# Straight-sided buckle delamination

**Statement.** A film of thickness $h$ is debonded from its substrate along a straight strip of width $2b$. Before buckling it carries the compressive stress $\sigma$ across the strip. With $E^*=E/(1-\nu^2)$, the strip buckles at

$$\sigma_c=\frac{\pi^2}{12}E^*\left(\frac hb\right)^2 ,$$

and for $\sigma\ge\sigma_c$ its height at the centre line is

$$w_m=h\sqrt{\frac43\left(\frac{\sigma}{\sigma_c}-1\right)} .$$

With $G_0=h\sigma^2/(2E^*)$, the energy release rates at the side fronts and at a steadily tunnelling end are

$$G=G_0\left(1-\frac{\sigma_c}{\sigma}\right)\left(1+3\frac{\sigma_c}{\sigma}\right),\qquad G_{ss}=G_0\left(1-\frac{\sigma_c}{\sigma}\right)^2 .$$

At fixed $\sigma$, $G$ has the maximum $4G_0/3$, reached where $\sigma=3\sigma_c$.

**Premises.** The film is isotropic and linearly elastic, and the substrate is rigid. The film is clamped at the fronts, and no forces act across the gap. Slopes are small, so the in-plane strain contains the slope to second order. The strip is long, its axial strain stays fixed, and it follows the first buckling branch.

**Conventions.** Compression is positive in $\sigma$, $N$ and $S$. The coordinate $y$ runs across the strip from $-b$ to $b$, and primes denote $d/dy$. Energy release rates are per unit of newly debonded area. The line load in the bonded film is $N=\sigma h$, the membrane stiffness is $A=E^*h$, and the bending stiffness is $D=E^*h^3/12$.

## Problem 1. Load and membrane energy

*A film is bonded under an equal compressive strain $\varepsilon$ in both in-plane directions. Show that $N=A(1+\nu)\varepsilon$, and that at fixed axial strain the membrane energy per area is $\tfrac{1}{2}S^2/A$ plus a constant, where $S$ is the current compressive line load across the strip.*

**Solution.** Let $e_x$ and $e_y$ be the axial and transverse strains, positive in extension. The membrane energy per area of an isotropic sheet is

$$\frac A2\left(e_x^2+e_y^2+2\nu e_xe_y\right)=\frac A2(e_y+\nu e_x)^2+\frac A2(1-\nu^2)e_x^2 .$$

Its derivative with respect to $e_y$ is the transverse tension, so $S=-A(e_y+\nu e_x)$. The first term on the right is therefore $\tfrac{1}{2}S^2/A$, and the second is constant at fixed $e_x$. Setting $e_x=e_y=-\varepsilon$ gives $N=A(1+\nu)\varepsilon$.

## Problem 2. Buckling load

*Show that the clamped strip first buckles at the line load $S_c=\pi^2D/b^2$, which is the stated $\sigma_c$.*

**Solution.** In-plane equilibrium makes $S$ independent of $y$. The deflection $w$ obeys

$$Dw''''+Sw''=0,\qquad w(\pm b)=w'(\pm b)=0 .$$

Multiplying by $w$ and integrating by parts gives

$$D\int_{-b}^{b}w''^2\,dy=S\int_{-b}^{b}w'^2\,dy, \tag{1}$$

so a nonzero deflection needs $S>0$. Put $k=\sqrt{S/D}$. Even and odd solutions can be treated separately.

- Even: $w=c_0+c_2\cos ky$. The slope condition is $\sin kb=0$, with smallest positive root $kb=\pi$.
- Odd: $w=c_1y+c_3\sin ky$. The two edge conditions require $\tan kb=kb$. For $0<kb<\pi/2$ the tangent exceeds its argument, and for $\pi/2<kb\le\pi$ it is not positive. Every positive root thus lies above $\pi$.

The lowest load has $kb=\pi$, hence $S_c=\pi^2D/b^2$. Dividing by $h$ and inserting $D=E^*h^3/12$ gives $\sigma_c$. The mode that vanishes at the edges is

$$w=\frac{w_m}{2}\left(1+\cos\frac{\pi y}{b}\right).$$

## Problem 3. Height

*Show that $w_m=4\sqrt{(D/A)(N/S_c-1)}$ for $N\ge S_c$, which is the stated height.*

**Solution.** Let $v$ be the transverse in-plane displacement measured from the bonded state. The added strain is $v'+w'^2/2$, so

$$S=N-A\left(v'+\tfrac12w'^2\right).$$

A buckled strip on the first branch satisfies the buckling equation with $S=S_c$, whatever its amplitude. Since $v(\pm b)=0$, averaging over the width removes $v'$:

$$\frac{N-S_c}{A}=\frac1{2b}\int_{-b}^{b}\frac{w'^2}{2}\,dy=\frac{\pi^2w_m^2}{16b^2}. \tag{2}$$

With $b^2/\pi^2=D/S_c$ this becomes $w_m=4\sqrt{(D/A)(N/S_c-1)}$. For the plate $D/A=h^2/12$, which gives the stated height.

## Problem 4. Released energy and tunnelling

*Show that buckling releases the energy $R=b(N-S_c)^2/A$ per unit length of strip, and deduce $G_{ss}$.*

**Solution.** By (1) and (2), the bending energy per unit length is

$$\frac D2\int_{-b}^{b}w''^2\,dy=\frac{S_c}{2}\int_{-b}^{b}w'^2\,dy=\frac{2bS_c(N-S_c)}{A}.$$

By Problem 1, the membrane energy falls by $b(N^2-S_c^2)/A$. The net release is

$$R=\frac bA\left[N^2-S_c^2-2S_c(N-S_c)\right]=\frac{b(N-S_c)^2}{A}.$$

When an end of fixed shape advances by $da$, a length $da$ of bonded film is in effect exchanged for buckled film. The rigid substrate does no work. The energy $R\,da$ is released over the new area $2b\,da$, so

$$G_{ss}=\frac{R}{2b}=\frac{1}{2}\frac{(N-S_c)^2}{A}=G_0\left(1-\frac{\sigma_c}{\sigma}\right)^2,\qquad G_0=\frac{1}{2}\frac{N^2}{A}.$$

This is the average of the release rate along the end front.

## Problem 5. Side fronts

*Derive $G$ and its maximum at fixed $\sigma$.*

**Solution.** If both sides advance by $db$, each adds the new area $db$ per unit length. Hence $G=\frac12\,dR/db$. Since $dS_c/db=-2S_c/b$,

$$G=\frac{1}{2}\frac{(N-S_c)^2+4S_c(N-S_c)}{A}=\frac{1}{2}\frac{(N-S_c)(N+3S_c)}{A}.$$

Put $r=\sigma_c/\sigma=S_c/N$. Then

$$\frac G{G_0}=(1-r)(1+3r)=1+2r-3r^2 .$$

The derivative $2-6r$ vanishes at $r=1/3$, and the second derivative is negative. The maximum is $4/3$, at $\sigma=3\sigma_c$.

In terms of width, $r=(b_c/b)^2$, where $b_c=\pi\sqrt{D/N}$ is the half-width that just buckles under $N$. As $b$ grows, $G$ rises from zero at $b_c$ to its maximum at $\sqrt3\,b_c$ and then falls towards $G_0$.

## Problem 6. Arrest of the sides

*A front advances quasi-statically when its release rate exceeds the interface toughness $\Gamma$. Let $g=\Gamma/G_0$ with $1<g<4/3$. Find the half-width at which the sides stop, and decide whether an end with the same toughness then tunnels steadily.*

**Solution.** The condition $G=\Gamma$ reads $3r^2-2r+g-1=0$, with roots

$$r_\pm=\frac{1\pm\sqrt{4-3g}}{3}.$$

Both are positive, and $G>\Gamma$ between them. A strip whose half-width lies between $b_c/\sqrt{r_+}$ and $b_c/\sqrt{r_-}$ therefore widens until

$$b_a=\frac{b_c}{\sqrt{r_-}} .$$

There $r_-<1/3$, so $G$ falls with further widening and the sides stay arrested. At equal width,

$$G-G_{ss}=4r(1-r)G_0>0\qquad(0<r<1).$$

At arrest $G=\Gamma$, so $G_{ss}<\Gamma$, and an end with the same toughness does not tunnel steadily. Steady tunnelling at this width needs an end toughness no larger than $G_{ss}$.

## Problem 7. A graphene wrinkle on copper

*A graphene sheet is bonded to copper without slip at 1300 K and cooled to 300 K. A long strip of half-width 1.0 nm is then debonded. Find its final width and height, and the end toughness that permits tunnelling.*

**Data and model.** The linear expansion of copper is 16.5 ppm/K at 293 K (compiled value, Kaye and Laby Online). It is assumed constant over the cooling interval. The sheet is a model with assumed zero thermal expansion, $A=$ 350 N/m, $D=$ 1.5 eV and $\nu=$ 0.2. The toughness at the side fronts is assumed to be $\Gamma=$ 0.08 J/m². The results below belong to this model.

**Solution.** The sheet enters through $A$ and $D$, so no thickness has to be chosen. The plate with the same two stiffnesses has $h=\sqrt{12D/A}=$ 0.0908 nm.

*Load.* Copper contracts by $\varepsilon=\alpha\,\Delta T=$ 1.65 percent and imposes this compression on the sheet in both directions. Problem 1 gives $N=$ 6.93 N/m.

*Driving force.* From this load,

- $G_0=\tfrac{1}{2}N^2/A=$ 0.0686 J/m²;
- the greatest side release rate is $4G_0/3=$ 0.0915 J/m²;
- the smallest half-width that buckles is $b_c=\pi\sqrt{D/N}=$ 0.585 nm.

In this model, side fronts with a toughness above $4G_0/3$ do not advance at any width.

*Final width.* Here $g=$ 1.17, which lies between 1 and $4/3$. The two half-widths with $G=\Gamma$ are 0.775 nm and 1.88 nm. The initial half-width lies between them, so the strip widens and stops at $b_a=$ 1.88 nm, a full width of 3.75 nm.

*Height.* At arrest $\sigma/\sigma_c=1/r_-=$ 10.3. Problem 3 gives $w_m=$ 0.319 nm. The steepest slope is $\pi w_m/(2b_a)$, and its square, 0.0715, is below one tenth.

*Ends.* The tunnelling release rate is $G_{ss}=$ 0.0559 J/m². This is below $\Gamma$, so an end as tough as the sides does not tunnel steadily. Steady lengthening at the arrested width requires an end toughness of at most 0.0559 J/m².

The energy release rates $G$ at the side fronts and $G_{ss}$ at a tunnelling end are plotted against the half-width $b$, with $N=$ 6.93 N/m, $A=$ 350 N/m and $D=$ 1.5 eV held fixed. From the initial half-width of 1.0 nm, $G$ stays above $\Gamma$ until the strip reaches $b_a$, where the sides stop. The curve for the end remains below $\Gamma$ at every half-width shown.

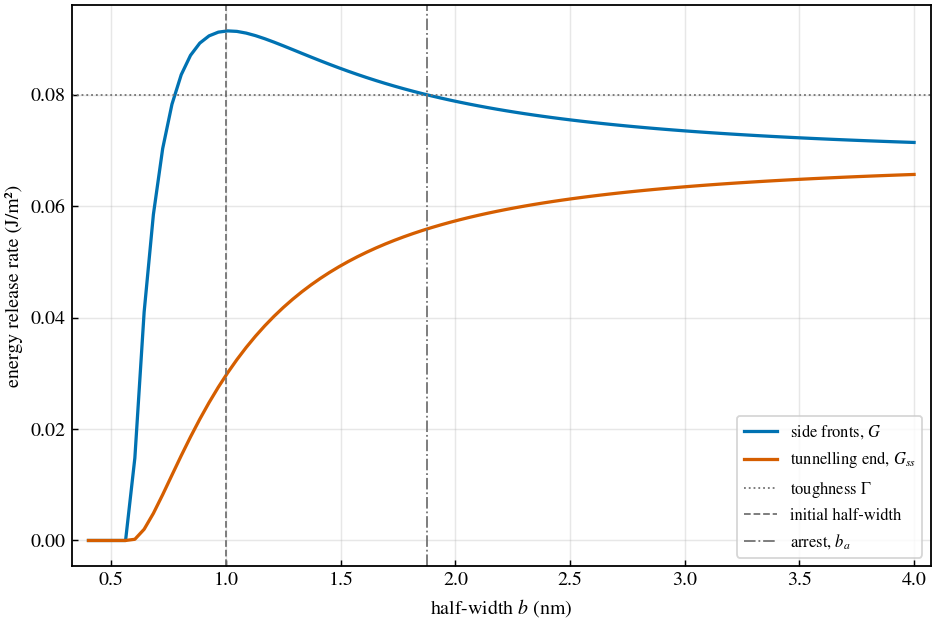

